\section*{Scattering length from quasi-2D collision data}

\textbf{Readings.} I treat pairs of $^{87}$Rb atoms, mass $m=$ 86.909 amu, free in the plane and confined along $z$ with $\omega_z=2\pi\times$ 4 kHz. The standard error of $\omega_z$ is 1\,\%. The readings below were made for this exercise and rounded as data are. They give $|f|^2$, the squared dimensionless scattering amplitude, at relative energy $E$ above the transverse zero-point level. Each has standard error $\sigma_F=$ 0.2; all errors are independent, and $E$ is taken as free of error.

\begin{center}
\begin{tabular}{cc}
$E/h$ (Hz) & $F=|f|^2$\\ \hline
40 & 11.6\\
80 & 9.2\\
160 & 7.5
\end{tabular}
\end{center}

I want the three-dimensional scattering length $a$, including its sign, and the dimer energy it implies.

\textbf{Model.} The interaction has zero range, so the relative wave function obeys $\psi\propto 1/r-1/a$ as $r\to0$. With $l_z=\sqrt{\hbar/(m\omega_z)}$ and $E=\hbar^2k^2/m$, the relative motion away from the origin satisfies
\begin{equation}
\left(-\nabla^2+\frac{z^2}{4l_z^4}-\frac{1}{2l_z^2}-k^2\right)\psi=0 .
\end{equation}
The transverse ground state is $\phi_0\propto e^{-z^2/4l_z^2}$, with $\phi_0(0)^2=1/(\sqrt{2\pi}\,l_z)$. I define $f$ by the large-distance form
\begin{equation}
\psi\to\phi_0(z)\left[e^{i\mathbf k\cdot\boldsymbol\rho}-\frac{i}{4}f\,H_0^{(1)}(k\rho)\right],\qquad 0<E<2\hbar\omega_z .
\end{equation}

\textbf{Summing the transverse modes.} I write $\psi=\phi_0e^{i\mathbf k\cdot\boldsymbol\rho}+AG$, where $G$ solves the equation above with $\delta^3(\mathbf r)$ on the right. First I take $E=-\varepsilon\hbar\omega_z$ with $\varepsilon>0$. The odd modes vanish at $z=0$, and the even ones sum to
\begin{equation}
\sum_{j\ge0}\phi_{2j}(0)^2e^{-2js}=\frac{\phi_0(0)^2}{\sqrt{1-e^{-2s}}} .
\end{equation}
Multiplying by the planar heat kernel, integrating over $s$ and subtracting $1/(4\pi r)$ leaves a finite value at the origin:
\begin{equation}
G-\frac1{4\pi r}\to\frac{W(\varepsilon)}{4\pi\sqrt{2\pi}\,l_z},\qquad
W=\int_0^\infty\frac{ds}{s}\left[\frac{e^{-\varepsilon s}}{\sqrt{1-e^{-2s}}}-\frac1{\sqrt{2s}}\right].
\end{equation}
The contact condition then gives $A=-4\pi\phi_0(0)/[1/a+W/(\sqrt{2\pi}\,l_z)]$. At large $\rho$ the open mode contributes $G\to\phi_0(0)\phi_0(z)\,\frac i4H_0^{(1)}(k\rho)$, so
\begin{equation}
f=\frac{4\pi}{\sqrt{2\pi}\,l_z/a+W}.
\end{equation}

For small $\varepsilon$ I use $\int_0^\infty ds\,(e^{-\varepsilon s}-e^{-s})/s=-\ln\varepsilon$. This gives $W\to\ln[B/(\pi\varepsilon)]$ with
\begin{equation}
\ln\frac B\pi=\int_0^\infty\frac{ds}{s}\left[\frac1{\sqrt{1-e^{-2s}}}-1+e^{-s}-\frac1{\sqrt{2s}}\right],
\end{equation}
so $B=$ 0.905. Continuation to $E+i0$ replaces $-\ln\varepsilon$ by $\ln(\hbar\omega_z/E)+i\pi$. Hence, for $E\ll\hbar\omega_z$,
\begin{equation}
f(E)=\frac{\sqrt{8\pi}}{\dfrac{l_z}{a}+\dfrac1{\sqrt{2\pi}}\left[\ln\dfrac{B\hbar\omega_z}{\pi E}+i\pi\right]} .
\end{equation}
At fixed $E$, the first order in $a/l_z$ is $f=\sqrt{8\pi}\,a/l_z$, which does not depend on energy.

\textbf{Inverting a reading.} Let $x=\sqrt{2\pi}\,l_z/a$ and $u=x+\ln[B\hbar\omega_z/(\pi E)]$. Then
\begin{equation}
F=\frac{16\pi^2}{u^2+\pi^2},\qquad |u|=\sqrt{\frac{16\pi^2}{F}-\pi^2} .
\end{equation}
One reading leaves the sign of $u$ open. Two readings settle it, because the model requires $u(E_1)-u(E_2)=\ln(E_2/E_1)$.

For the first pair the required difference is 0.693. Taking both $u$ negative gives 0.766, within two standard errors of that difference. The other three sign choices miss by more than ten standard errors. With $u_2$ negative, the second pair excludes a positive $u_3$ by the same margin. All three $u$ are therefore negative.

Differentiation gives the error of each $u$ to first order:
\begin{equation}
\sigma_u=\frac{8\pi^2\sigma_F}{F^2|u|} .
\end{equation}
I now form $y=u+\ln(E/\hbar\omega_z)$, which the model makes the same for every reading, namely $y=x+\ln(B/\pi)$.

\begin{center}
\begin{tabular}{cccc}
$E/h$ (Hz) & $u$ & $\sigma_u$ & $y$\\ \hline
40 & −1.93 & 0.0607 & −6.54\\
80 & −2.70 & 0.0691 & −6.61\\
160 & −3.34 & 0.0839 & −6.56
\end{tabular}
\end{center}

With weights $1/\sigma_u^2$ the mean is $\bar y=$ −6.570, with standard error $\sigma_y=(\sum\sigma_u^{-2})^{-1/2}=$ 0.040. The sum of squared normalised residuals is 0.64 for two degrees of freedom, so the three readings agree with one value of $y$.

\textbf{The scattering length.} From $x=\bar y-\ln(B/\pi)=$ −5.33 and $l_z=$ 171 nm,
\begin{equation}
a=\frac{\sqrt{2\pi}\,l_z}{x},
\end{equation}
which is −80.3 nm. The negative sign follows from the energy dependence of the data. For this $a$ the first-order amplitude would give $|f|^2=$ 5.57, below all three readings.

The plot below shows the readings and the low-energy form of $|f|^2$ against $E/h$ at $\omega_z=2\pi\times$ 4 kHz, for the fitted $a=$ −80.3 nm and for a scattering length of the same magnitude but positive sign. Across the measured energies the curve for negative $a$ falls, as the readings do, while the one for positive $a$ rises and stays well below them. The first-order value is the same for both signs and does not vary with energy.

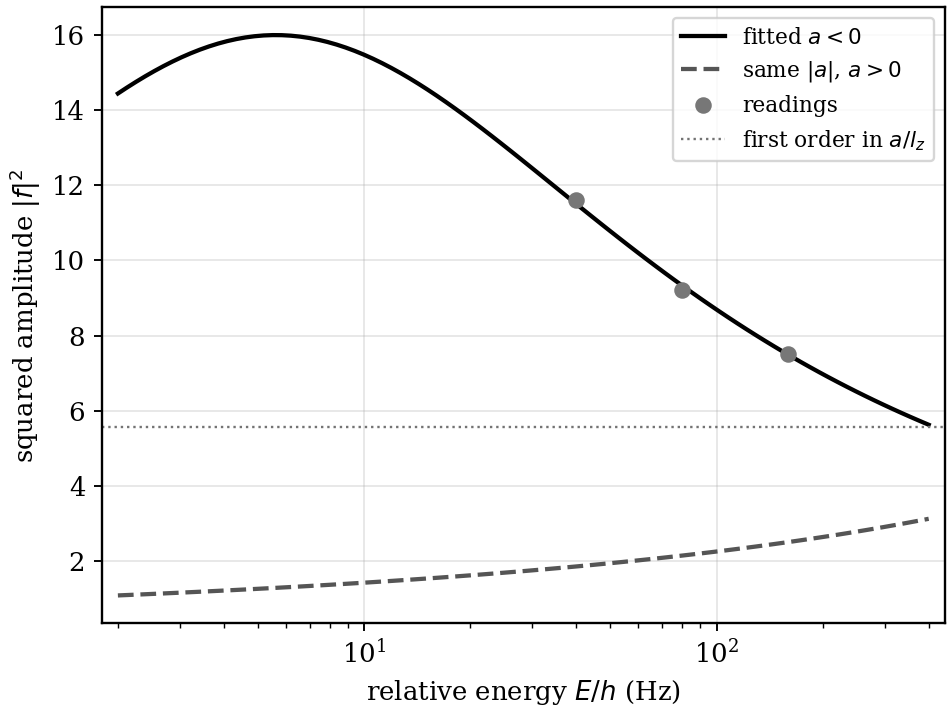

The trap frequency enters twice, through $l_z\propto\omega_z^{-1/2}$ and through $\ln(E/\hbar\omega_z)$ in $y$. At fixed readings $dx/d\ln\omega_z=-1$, so
\begin{equation}
\frac{\delta a}{a}=-\frac{\delta y}{x}+\left(-\frac12+\frac1x\right)\frac{\delta\omega_z}{\omega_z},
\end{equation}
where $\delta y$ is the part due to the readings of $F$. These contribute 0.60 nm and the trap frequency 0.55 nm. Added in quadrature, they give $\sigma_a=$ 0.82 nm.

\textbf{Bias from the low-energy form.} The next term in $W$ follows from
\begin{equation}
\frac{dW}{d\varepsilon}=-\frac{\sqrt\pi\,\Gamma(\varepsilon/2)}{2\,\Gamma((\varepsilon+1)/2)}=-\frac1\varepsilon-\ln2+O(\varepsilon).
\end{equation}
At positive energy it adds $\ln2\;E/\hbar\omega_z$ to $u$. Subtracting its weighted mean from $x$ moves $a$ by 0.21 nm, which is less than $\sigma_a$.

\textbf{The dimer.} A bound state at $E=-E_B$ is a pole of $f$, so $x+W(E_B/\hbar\omega_z)=0$. Since $1-e^{-2s}\le2s$, I have $dW/d\varepsilon\le-\sqrt{\pi/(2\varepsilon)}$. Thus $W$ falls steadily from $+\infty$ to $-\infty$, and there is exactly one dimer for either sign of $a$. For $E_B\ll\hbar\omega_z$,
\begin{equation}
E_B=\frac{B}{\pi}\hbar\omega_z\,e^{x}=\hbar\omega_z e^{\bar y},\qquad u=\ln\frac{E_B}{E} .
\end{equation}
The data give $E_B/h=$ 5.61 Hz, with relative standard error $\sigma_y$, or 4.0\,\%. The error of $\omega_z$ drops out, because $\ln E_B$ is the weighted mean of $u+\ln E$. In this low-energy form the scattering data fix $E_B$ alone; converting it to $a$ requires $\omega_z$.

\textbf{Where to take the next reading.} Eliminating $F$ from the error formula gives
\begin{equation}
\sigma_u=\sigma_F\frac{(u^2+\pi^2)^2}{32\pi^2|u|} .
\end{equation}
This diverges at $u=0$, where $F$ has its maximum of 16 and does not respond to $u$ at first order. Setting the derivative to zero gives $3u^2=\pi^2$. For fixed $\sigma_F$ the error is therefore smallest at $E=E_Be^{\pm\pi/\sqrt3}$. The upper of these two energies is $E/h=$ 34.4 Hz, and I would place the next reading there.